\section*{Premises and variables}

I want the scales on which static free-carrier screening changes electron-phonon vertices in degenerate n-Ge. I use SI units, a lattice permittivity $\epsilon=\kappa\epsilon_0$, and potential energies of the electron. The model has $g$ equivalent valleys with parabolic, spherical bands of mass $m$ each, and electron density $n$. Screening is linear and static, and its Poisson equation contains the long-wave intravalley density alone.

An acoustic wave of wavevector $q$ shifts the edge of valley $i$ by $D_i$. A macroscopic electric field, such as the piezoelectric one, adds a shift $U$ common to all valleys. Both are amplitudes before free-carrier screening.

\section*{What the carriers screen}

Let $V_i$ be the screened shift and $g_i=\partial n_i/\partial\mu$ the response of valley $i$, so that $\delta n_i=-g_iV_i$. The induced potential energy is $e^2\sum_i\delta n_i/(\epsilon q^2)$. With
\begin{equation}
q_s^2=\frac{e^2}{\epsilon}\sum_i g_i,\qquad
\bar D=\frac{\sum_i g_iD_i}{\sum_i g_i},\qquad
s(q)=\frac{q^2}{q^2+q_s^2},
\end{equation}
I obtain $V_i=D_i+U-(q_s^2/q^2)\bar V$. Averaging gives $\bar V=s(\bar D+U)$, and back-substitution gives
\begin{equation}
V_i=D_i-(1-s)\bar D+sU=(D_i-\bar D)+s(\bar D+U).
\end{equation}
Here $s=1/\epsilon_r(q)$, where $\epsilon_r=1+q_s^2/q^2$ is the carrier contribution relative to the lattice. The field vertex and the valley average carry the factor $s$, while the part that averages to zero over the valleys stays bare. An intervalley matrix element does not enter the Poisson equation of this model, so it stays bare too.

Two limits check the structure. For one occupied valley $D_1=\bar D$, and the whole vertex is screened. For $q\ll q_s$ and several valleys, $V_i\to D_i-\bar D$, which need not vanish.

For valleys on the four $\langle111\rangle$ axes $\hat n_i$, I write $D_i=\Xi_d\,\mathrm{Tr}\,\varepsilon+\Xi_u\,\hat n_i\cdot\varepsilon\cdot\hat n_i$, with $\varepsilon$ the strain tensor. With equal populations,
\begin{equation}
\bar D=\Xi_a\,\mathrm{Tr}\,\varepsilon,\qquad \Xi_a=\Xi_d+\Xi_u/3 .
\end{equation}
A pure shear has zero trace, so its shifts are unscreened.

\section*{Dimensional analysis and angular factors}

For elastic scattering on a sphere of radius $k$, the ratio $k/q_s$ is the one dimensionless group in the screening factor. I use
\begin{equation}
b=\frac{4k^2}{q_s^2},\qquad u=\frac{q^2}{4k^2}=\frac{1-\cos\theta}{2},\qquad s=\frac{bu}{1+bu}.
\end{equation}
The momentum weight $(1-\cos\theta)\,d\cos\theta$ is proportional to $u\,du$. With classical phonon occupation the mean square strain does not depend on $q$. The piezoelectric potential is strain divided by $q$, so its square contributes $1/u$ and leaves a flat weight. I take its directional dependence as averaged separately from $q$. The ratio of screened to bare momentum relaxation is then
\begin{equation}
F(b)=\int_0^1\!\left(\frac{bu}{1+bu}\right)^2du
=1-\frac{2}{b}\ln(1+b)+\frac{1}{1+b}.
\end{equation}
For the valley-averaged deformation shift the weight is $2u$:
\begin{equation}
G(b)=2\int_0^1\!u\left(\frac{bu}{1+bu}\right)^2du
=1-\frac4b-\frac{2}{b(1+b)}+\frac{6\ln(1+b)}{b^2}.
\end{equation}

\section*{Small and large $b$}

Expanding the integrands for $b\ll1$ gives
\begin{equation}
F=\frac{b^2}{3}-\frac{b^3}{2}+\dots,\qquad
G=\frac{b^2}{2}-\frac{4b^3}{5}+\dots
\end{equation}
The integrands have a pole at $bu=-1$, so these series require $b<1$. For $b\gg1$ the closed forms give
\begin{equation}
F=1-\frac{2\ln b-1}{b}+\dots,\qquad
G=1-\frac4b+\frac{6\ln b-2}{b^2}+\dots
\end{equation}
The logarithm in $F$ comes from the range $1/b\ll u\ll1$, where $1-s^2\approx2/(bu)$ is integrated with a flat weight. The extra factor $u$ in $G$ removes the logarithm from the first correction.

\begin{center}
\begin{tabular}{lcc}
$b$ & $F$ & $G$\\
\hline
$1/10$ & 0.00289 & 0.00429\\
$1$ & 0.114 & 0.159\\
$10$ & 0.611 & 0.726\\
$10^2$ & 0.918 & 0.963
\end{tabular}
\end{center}

The leading form $b^2/3$ meets the bare limit 1 at $b=\sqrt3$. The half-value points lie higher: $F=1/2$ at $b=$ 6.15 and $G=1/2$ at $b=$ 3.95.

\section*{Density, mass, valley number and temperature}

At zero temperature $k_F=(3\pi^2n/g)^{1/3}$, $E_F=\hbar^2k_F^2/(2m)$ and $q_{s0}^2=3ne^2/(2\epsilon E_F)$. With $a^*=4\pi\epsilon\hbar^2/(me^2)$, setting $k=k_F$ gives
\begin{equation}
b_0=\frac{\pi a^*k_F}{g}\propto \frac{\kappa\,n^{1/3}}{m\,g^{4/3}} .
\end{equation}
Raising the density therefore weakens the relative screening of degenerate carriers: $k_F^2$ grows as $n^{2/3}$, but $q_{s0}^2$ grows as $n^{1/3}$. The condition $b_0=1$ defines the density
\begin{equation}
n_1=\frac{g^4}{3\pi^5a^{*3}},\qquad b_0=(n/n_1)^{1/3}.
\end{equation}

For finite temperature let $t=k_BT/E_F$, with $E_F$ still the zero-temperature value. Let $\mathcal F_j$ be the Fermi-Dirac integral with prefactor $1/\Gamma(j+1)$ and $\eta=\mu/k_BT$. At fixed density,
\begin{equation}
\mathcal F_{1/2}(\eta)=\frac{4}{3\sqrt\pi}\,t^{-3/2},\qquad
r(t)\equiv\frac{q_s^2}{q_{s0}^2}=\frac{2}{3t}\,\frac{\mathcal F_{-1/2}(\eta)}{\mathcal F_{1/2}(\eta)} .
\end{equation}
For small $t$, the Sommerfeld expansion gives $\mu=E_F(1-\pi^2t^2/12)$. The density of states at $\mu$ and the thermal averaging each lower the response by $\pi^2t^2/24$, hence
\begin{equation}
r=1-\frac{\pi^2}{12}t^2+\dots\qquad(t\ll1).
\end{equation}
For large $t$, the fugacity series gives
\begin{equation}
r=\frac{2}{3t}\left[1-\frac{\sqrt2}{3\sqrt\pi}\,t^{-3/2}+\dots\right]\qquad(t\gg1),
\end{equation}
whose leading term is Debye screening, $q_s^2=ne^2/(\epsilon k_BT)$.

In the Debye regime I choose the carrier with $\hbar^2k^2/2m=k_BT$ and get
\begin{equation}
b_D=\frac{8m\epsilon(k_BT)^2}{\hbar^2e^2n}\propto\frac{T^2}{n}.
\end{equation}
This falls with density, whereas $b_0$ rises. Writing $b_0=16m\epsilon E_F^2/(3\hbar^2e^2n)$ and equating the two gives
\begin{equation}
E_F=\sqrt{3/2}\;k_BT .
\end{equation}
The two asymptotes thus cross at a density proportional to $T^{3/2}$.

\section*{Wavevector and frequency limits}

For fixed $q_s$ the vertex factor is $s=(q^2/q_s^2)(1-q^2/q_s^2+\dots)$ at small $q$ and $1-q_s^2/q^2+\dots$ at large $q$. The crossover $s=1/2$ is at $q=q_s$.

The constant $q_s$ is itself a small-$q$ limit. At zero temperature the static Lindhard function replaces $q_s^2$ by $q_{s0}^2L(x)$, with $x=q/2k_F$ and
\begin{equation}
L(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|
=1-\frac{x^2}{3}+\dots,\qquad L(1)=\frac12 .
\end{equation}
At backscattering the factor becomes $b_0/(b_0+1/2)$ instead of $b_0/(b_0+1)$. The functions $F$ and $G$ above rest on the constant-$q_s$ premise.

The static limit has the small parameter $w=v_s/v_F$, where $v_s$ is the sound speed and $v_F=\hbar k_F/m$. For collisionless carriers at zero temperature and $q\ll k_F$, with time factor $e^{-i\omega t}$, the response is multiplied by
\begin{equation}
\frac12\int_{-1}^{1}\frac{\nu\,d\nu}{\nu-w-i0}=1-w\,\mathrm{artanh}\,w+\frac{i\pi w}{2}.
\end{equation}
The first-order term is imaginary, so it drops out of the first-order change of the squared factor:
\begin{equation}
|s_w|^2=s^2\left\{1+w^2\left[2(1-s)-\frac{\pi^2}{4}(1-s)^2\right]+\dots\right\}.
\end{equation}

\section*{Numbers for degenerate n-Ge}

I take $n=$ 10¹⁹ cm$^{-3}$ and $T=$ 77 K. The static dielectric constant is 16.2, a compiled 300 K value (Ioffe Institute), which I also use at this temperature. The model has an assumed valley number of 4, on the $\langle111\rangle$ axes, and an assumed mass of 0.22 electron masses per valley. The results below belong to this model.

The scales are $k_F=$ 0.420 nm$^{-1}$, $E_F=$ 30.5 meV, $a^*=$ 3.90 nm and $q_{s0}=$ 0.741 nm$^{-1}$. They give $t=$ 0.217 and $b_0=$ 1.29. The full Fermi-Dirac ratio is $r=$ 0.953, against 0.961 from the leading small-$t$ correction. For a carrier at $k_F$ I therefore use $b=b_0/r=$ 1.35. This exceeds 1, outside the small-$b$ series, and lies below $\sqrt3$.

The density at which $b_0=1$ is 4.71 × 10¹⁸ cm$^{-3}$. The Debye and degenerate asymptotes cross at 1.37 × 10¹⁸ cm$^{-3}$, below the chosen density. For zero-temperature carriers, $F=1/2$ would need 1.09 × 10²¹ cm$^{-3}$ in the same parabolic model.

Ge has the diamond structure, whose inversion symmetry makes the piezoelectric tensor vanish. So $U=0$ for its acoustic strain. A model crystal without inversion symmetry but with the same $b$ would have $F=$ 0.159. For the valley-averaged deformation shift in the n-Ge model, $G=$ 0.219.

To see how much of the total this affects, I assume $\Xi_d=$ −12 eV and $\Xi_u=$ 16 eV, so $\Xi_a=$ −6.67 eV. For unit strain amplitude, a longitudinal wave at angle $\vartheta$ to the valley axis has
\begin{equation}
V_i=\Xi_u(\cos^2\vartheta-1/3)+s\,\Xi_a .
\end{equation}
The transverse wave polarized in the plane of $\mathbf q$ and $\hat n_i$ has $V_i=\Xi_u\sin\vartheta\cos\vartheta$, and the other transverse wave has zero. Averages over all directions are $4/45$ for $(\cos^2\vartheta-1/3)^2$ and $2/15$ for $\sin^2\vartheta\cos^2\vartheta$. The cross term averages to zero.

Classical strain fluctuations are inversely proportional to the elastic constant. I treat the lattice as isotropic, with direction-averaged constants
\begin{equation}
c_L=\frac{3C_{11}+2C_{12}+4C_{44}}{5},\qquad
c_T=\frac{C_{11}-C_{12}+3C_{44}}{5}.
\end{equation}
The compiled values $C_{11}=$ 129, $C_{12}=$ 48 and $C_{44}=$ 67 GPa (Råsander 2015) give $c_L=$ 150 GPa and $c_T=$ 56.4 GPa. The direction-averaged acoustic momentum relaxation is proportional to
\begin{equation}
S(G)=\frac{\Xi_a^2G+4\Xi_u^2/45}{c_L}+\frac{2\Xi_u^2}{15\,c_T}.
\end{equation}
Screening changes it by the factor $S(G)/S(1)=$ 0.781. Complete screening of the average would still leave $S(0)/S(1)=$ 0.719. Multiplying every acoustic vertex by $s$ would instead give the factor $G$, which is smaller than even this floor.

The total acoustic factor $S(G)/S(1)$ levels off at 0.719 for small $b$, while $F$ and $G$ fall to zero. All three are plotted against $b$ with constant $q_s$, and the total is for $\Xi_d=$ −12 eV, $\Xi_u=$ 16 eV and the elastic constants above. The vertical line marks the n-Ge model at $b=$ 1.35, where the total lies far above both $F$ and $G$.

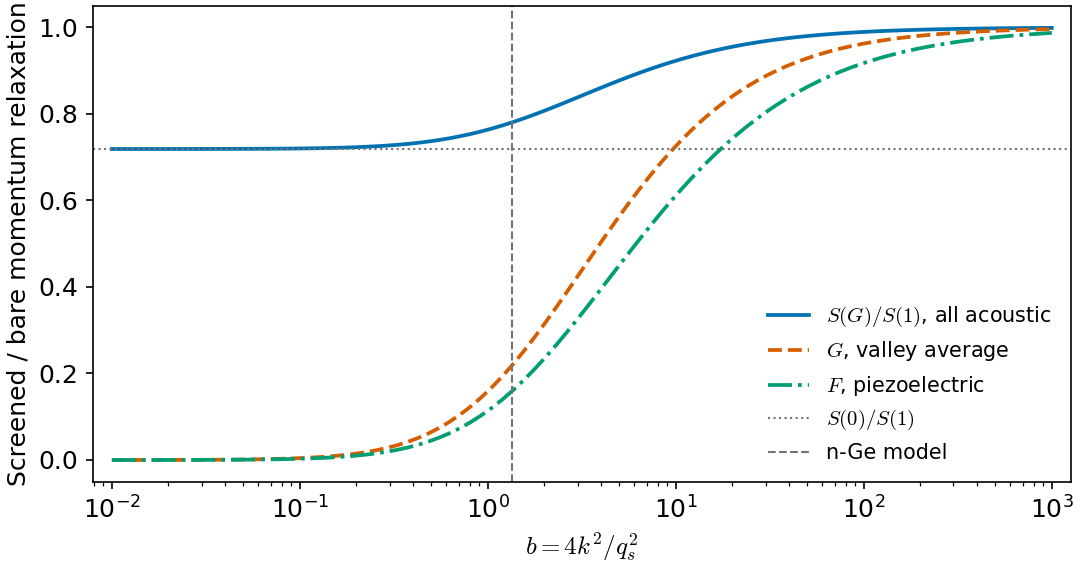

Within the longitudinal branch, the screened average and the bare remainder have equal mean squares at $s_*=2\Xi_u/(\sqrt{45}\,|\Xi_a|)=$ 0.716. This corresponds to
\begin{equation}
q_*=q_s\sqrt{\frac{s_*}{1-s_*}} .
\end{equation}
The value is 1.15 nm$^{-1}$, above the largest transfer $2k_F=$ 0.840 nm$^{-1}$ of a carrier at the Fermi wavevector. With constant $q_s$, the bare remainder is therefore the larger longitudinal part over this whole range.

With an assumed sound speed of 5000 m/s, $w=$ 0.0226. The largest phonon energy for $q\le2k_F$ is $y=$ 0.417 in units of $k_BT$. Since $2N_q+1=(2/y)(1+y^2/12+\dots)$, the leading relative correction to the classical occupation sum is 0.0145 there. For backscattering at zero temperature, the Lindhard function changes $s$ from 0.562 to 0.720; the finite-wavevector correction therefore acts in the direction of weaker screening.